# Shell parameters of O²⁻ in MgO from an isotope pair: an inverse problem

## Model and data

We treat one Cartesian direction of a shell-model O²⁻ ion in a rigid cage that stands for the surrounding MgO lattice. The ion has a heavy core (mass $M$, displacement $X$, momentum $P$) and a light electronic shell (mass $m$, displacement $x$, momentum $p$). A harmonic spring $k_c>0$ joins shell and core, a second one $k_s>0$ joins shell and cage, and the cage exerts no force on the core. The potential $k_c(x-X)^2/2+k_sx^2/2$ gives

$$H=\frac{p^2}{2m}+\frac{P^2}{2M}+\frac{kx^2}{2}+\frac{KX^2}{2}-\lambda xX,\qquad k=k_c+k_s,\quad K=\lambda=k_c. \tag{1}$$

There is a slow normal mode of angular frequency $\Omega_-$ and a fast one, $\Omega_+$. Slow modes are quoted as wavenumbers, $\tilde\nu=\Omega_-/2\pi c$.

The data below were made for this exercise, as a normal-mode calculation for two isotopes would deliver them. The core masses are settings of that calculation and carry no error, and $m$, $k_c$, $k_s$ are the same for both isotopes. Everything we infer describes this model ion.

| Core mass | Quantity | Value | Rounding step |
|---|---|---|---|
| $M_1$ = 16 amu | $\tilde\nu_1$ | 504.8974 cm⁻¹ | 0.0001 cm⁻¹ |
| $M_2$ = 18 amu | $\tilde\nu_2$ | 476.0234 cm⁻¹ | 0.0001 cm⁻¹ |
| $M_1$ | $\hbar\Omega_+$ | 14.26 eV | 0.01 eV |

**Task.** Find $k_c$, $k_s$ and $m$ with their standard errors, and the amount by which the Born–Oppenheimer (BO) approximation misses the ground-state energy for core mass $M_1$.

## The forward problem

Define

$$\omega_e^2=\frac km,\qquad K_{\rm BO}=K-\frac{\lambda^2}{k},\qquad \omega_n^2=\frac{K_{\rm BO}}{M},\qquad \mu=m\left(\frac{\lambda}{k}\right)^2,$$

so that $\lambda^2/k=\mu\omega_e^2$. The equations of motion have solutions of frequency $\Omega$ when $(k-m\Omega^2)(K-M\Omega^2)=\lambda^2$, that is, when

$$M\Omega^4-(M\omega_e^2+K)\,\Omega^2+\omega_e^2K_{\rm BO}=0. \tag{2}$$

The roots obey $\Omega_+^2+\Omega_-^2=\omega_e^2+\omega_n^2+\lambda^2/kM$ and $\Omega_+\Omega_-=\omega_e\omega_n$. Adding twice the second relation to the first gives $(\Omega_++\Omega_-)^2$, and with it the ground-state energy of (1):

$$E_0=\frac\hbar2(\Omega_++\Omega_-)=\frac\hbar2\sqrt{(\omega_e+\omega_n)^2+\frac{\lambda^2}{kM}}. \tag{3}$$

For the BO approximation, clamp $X$ and write the potential as $k(x-\lambda X/k)^2/2+K_{\rm BO}X^2/2$. The shell ground state $\phi(x;X)$ is a real Gaussian centred at $\lambda X/k$, with energy $\hbar\omega_e/2$ and position variance $\hbar/2m\omega_e$. The core then oscillates on the spring $K_{\rm BO}$, so

$$E_{\rm BO}=\frac\hbar2(\omega_e+\omega_n).$$

The diagonal correction is the core kinetic energy carried by the $X$ dependence of $\phi$:

$$E_4=\frac{\hbar^2}{2M}\int\left(\frac{\partial\phi}{\partial X}\right)^2dx=\frac{\hbar^2}{2M}\frac{\lambda^2}{k^2}\frac{m\omega_e}{2\hbar}=\frac{\hbar\lambda^2}{4kM\omega_e}=\frac{\hbar\omega_e}{4}\frac{\mu}{M}.$$

Let $\kappa=(m/M)^{1/4}$ become small at fixed $m$ and fixed springs. Then $\omega_n/\omega_e\propto\kappa^2$ and $\mu/M\propto\kappa^4$, and (3) expands as

$$E_0=E_{\rm BO}+E_4+E_6+O(\kappa^8),\qquad E_6=-E_4\,\frac{\omega_n}{\omega_e}. \tag{4}$$

To interpret $E_6$, rearrange (2) into

$$\frac{K_{\rm BO}}{\Omega^2}=M+\frac{\mu}{1-\Omega^2/\omega_e^2}.$$

For the slow root $\Omega^2/\omega_e^2$ is of order $\kappa^4$, and dropping it leaves

$$\Omega_-^2\simeq\frac{K_{\rm BO}}{M+\mu}. \tag{5}$$

The shell follows the core with amplitude ratio $f=\lambda/k$ and adds the mass $\mu=mf^2$ to the slow mode. This changes the slow zero-point energy by $-\hbar\omega_n\mu/4M$ to first order in $\mu/M$, which is $E_6$. Both corrections in (4) are therefore proportional to $\mu$, and by (5) $\mu$ shows up as a departure of the isotope ratio from the BO value $\tilde\nu_1^2/\tilde\nu_2^2=M_2/M_1$.

## Inversion

The inversion needs no expansion in $\kappa$. Write $a_i=(2\pi c\tilde\nu_i)^2$, $b=\Omega_+^2$ for core mass $M_1$, and $\Delta M=M_2-M_1$. The sum and product of the roots of (2) for $M_1$ give

$$K=M_1(a_1+b-\omega_e^2),\qquad K_{\rm BO}=\frac{M_1a_1b}{\omega_e^2}. \tag{6}$$

Insert these into (2) with $M=M_2$ and $\Omega^2=a_2$. The equation is linear in $\omega_e^2$ and has the solution

$$\omega_e^2=a_2+\frac{M_1(a_1-a_2)(b-a_2)}{\Delta M\,a_2}. \tag{7}$$

From $\mu\omega_e^2=K-K_{\rm BO}$ we then get

$$\mu=\frac{M_1(b-\omega_e^2)(\omega_e^2-a_1)}{\omega_e^4}. \tag{8}$$

The data yield $\hbar\omega_e$ = 14.26 eV, $K_{\rm BO}$ = 15.000 eV/Å² and $\mu$ = 1.73 $m_e$, where $m_e$ is the electron mass.

The replacement $m\to s^2m$, $k\to s^2k$, $\lambda\to s\lambda$ leaves (2) and $\mu$ unchanged for any $s\neq0$. Frequencies thus cannot separate $m$ from $f$ until we use the shell-model premise $K=\lambda$. With it,

$$k_c=K,\qquad k_s=\frac{K\,K_{\rm BO}}{K-K_{\rm BO}},\qquad m=\frac{k_c+k_s}{\omega_e^2}. \tag{9}$$

All three are positive when $a_1<\omega_e^2<b$, which the data satisfy. They give $f$ = 0.75 and, for $M_1$, $\kappa$ = 0.10.

## How the errors carry through

We treat the three rounding errors as independent and uniform over one step, so each has a standard deviation of the step divided by $\sqrt{12}$. This is $\sigma_\nu$ = 2.9 × 10⁻⁵ cm⁻¹ for either wavenumber and 2.9 meV for $\hbar\Omega_+$. We work to first order in the errors and to leading order in $\kappa$.

**The added mass.** Equation (5) gives $(\tilde\nu_1/\tilde\nu_2)^2=(M_2+\mu)/(M_1+\mu)$. Its logarithmic derivative leads to

$$\delta\mu=-\frac{2M_1M_2}{\Delta M}\left(\frac{\delta\tilde\nu_1}{\tilde\nu_1}-\frac{\delta\tilde\nu_2}{\tilde\nu_2}\right),\qquad \sigma_\mu=\frac{2M_1M_2}{\Delta M}\,\sigma_\nu\sqrt{\frac1{\tilde\nu_1^2}+\frac1{\tilde\nu_2^2}}. \tag{10}$$

A relative error in the frequency ratio is multiplied by $2M_1M_2/(\mu\,\Delta M)$ = 3.0 × 10⁵ on its way into $\mu$, and $\sigma_\mu/\mu$ is 2.5 %. Since $\sigma_\mu$ is proportional to the rounding step, a step of 0.004 cm⁻¹ would make it as large as $\mu$ itself.

**The BO spring.** From $K_{\rm BO}\simeq(M_1+\mu)a_1$ and (10),

$$\frac{\delta K_{\rm BO}}{K_{\rm BO}}=\frac{2}{\Delta M}\left(M_2\frac{\delta\tilde\nu_2}{\tilde\nu_2}-M_1\frac{\delta\tilde\nu_1}{\tilde\nu_1}\right).$$

The relative standard error is 1.4 × 10⁻⁶, less than a thousandth of that of $\mu$, so we hold $K_{\rm BO}$ fixed in the next step.

**The shell parameters.** Put $q=\mu\omega_e^2=fk_c$. Because $\omega_e\simeq\Omega_+$, its relative error is $\varepsilon=\delta\mu/\mu+2\,\delta\Omega_+/\Omega_+$. In terms of $q$, (9) reads $k_c=K_{\rm BO}+q$, $k_s=K_{\rm BO}(1+K_{\rm BO}/q)$ and $m=\mu(1+K_{\rm BO}/q)^2$. Differentiating, with $K_{\rm BO}/k_c=1-f$,

$$\frac{\delta k_c}{k_c}=f\varepsilon,\qquad \frac{\delta k_s}{k_s}=-(1-f)\,\varepsilon,\qquad \frac{\delta m}{m}=(2f-1)\frac{\delta\mu}{\mu}-4(1-f)\frac{\delta\Omega_+}{\Omega_+}. \tag{11}$$

The errors of the two springs are anticorrelated, since their series combination $K_{\rm BO}$ is fixed. Adding the contributions of $\delta\mu$ and $\delta\Omega_+$ in quadrature gives the standard errors:

| Parameter | Inferred value | Standard error |
|---|---|---|
| $\mu/m_e$ | 1.727 | 0.044 |
| $k_c$ (eV/Å²) | 61.1 | 1.2 |
| $k_s$ (eV/Å²) | 19.88 | 0.12 |
| $m/m_e$ | 3.035 | 0.039 |

**An offset in the masses.** Equation (5) contains the sums $M_i+\mu$, so a common offset in both core masses passes into $\mu$ with the opposite sign. Entering the whole-ion masses $M_i+m$ in (7) and (8) would return $\mu-m=-m(1-f^2)$ to leading order, here -1.31 $m_e$. No shell of positive mass gives a negative $\mu$.

The rounding step of the two wavenumbers is varied in the plot, which shows the relative standard errors from (10) and (11) with the inferred parameters held fixed and the step of $\hbar\Omega_+$ kept at 0.01 eV. At the step of our data, 0.0001 cm⁻¹, the error of $\mu$ dominates, and the relative errors of $k_c$, $m$ and $k_s$ are close to the fractions $f$, $2f-1$ and $1-f$ of $\sigma_\mu/\mu$. Below about 2 × 10⁻⁶ cm⁻¹ these three level off at floors set by the rounding of $\hbar\Omega_+$, while the error of $\mu$ keeps falling.

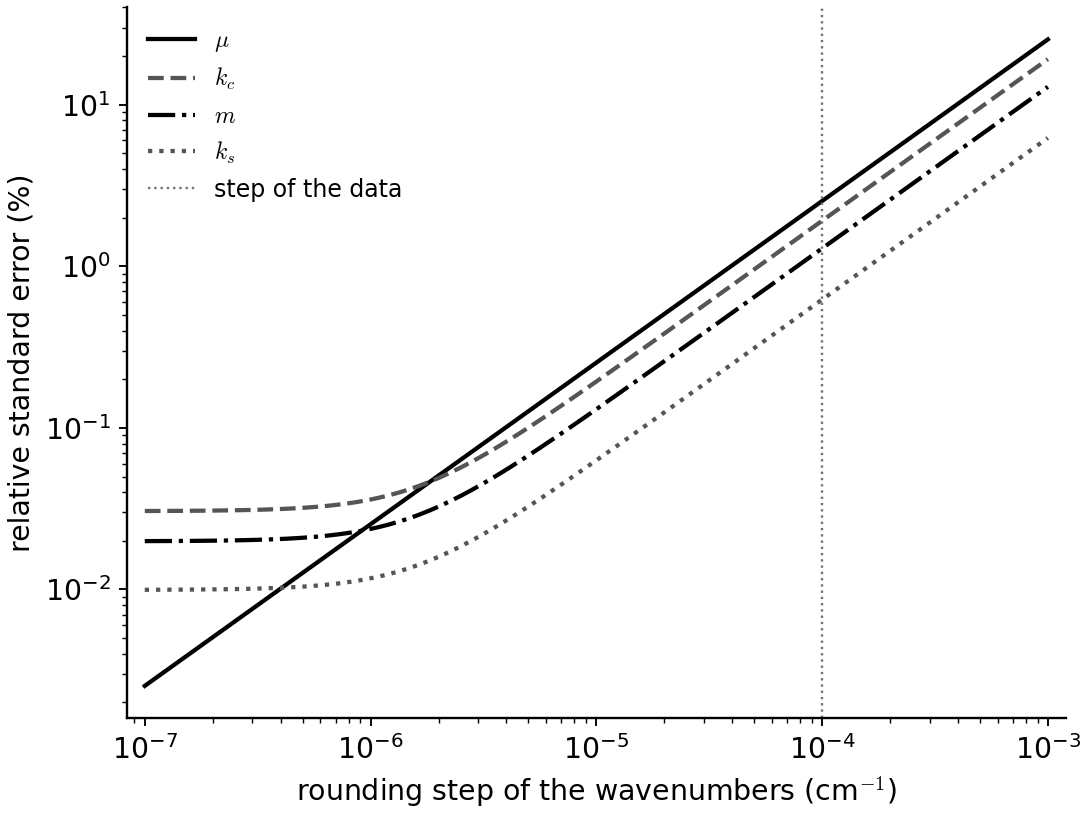

## The Born–Oppenheimer error

For core mass $M_1$ the inferred parameters give $E_0-E_{\rm BO}$ = 0.2102 meV. The diagonal correction is $E_4$ = 0.2111 meV and the added-mass term is $E_6$ = −9.3 × 10⁻⁴ meV, which leaves a remainder of 1 × 10⁻⁶ meV in (4).

To leading order the relative error of $E_0-E_{\rm BO}$ is that of $E_4$, namely $\delta\mu/\mu+\delta\Omega_+/\Omega_+$. The result is

$E_0-E_{\rm BO}$ = (0.210 ± 0.005) meV.

By (3), $E_0$ itself has a standard error of 1.4 meV, which is larger than this difference. The difference is resolved because an error in $\Omega_+$ shifts $E_0$ and $E_{\rm BO}$ equally at leading order, while $\mu$ comes from the isotope ratio.

## Check against the generating values

The data were produced by solving (2) with the assumed model parameters $k_c$ = 60 eV/Å², $k_s$ = 20 eV/Å² and $m$ = 3 $m_e$, and then rounding. The inferred values differ from these by 0.94, -0.96 and 0.88 standard errors respectively, so each lies within three standard errors of its generating value.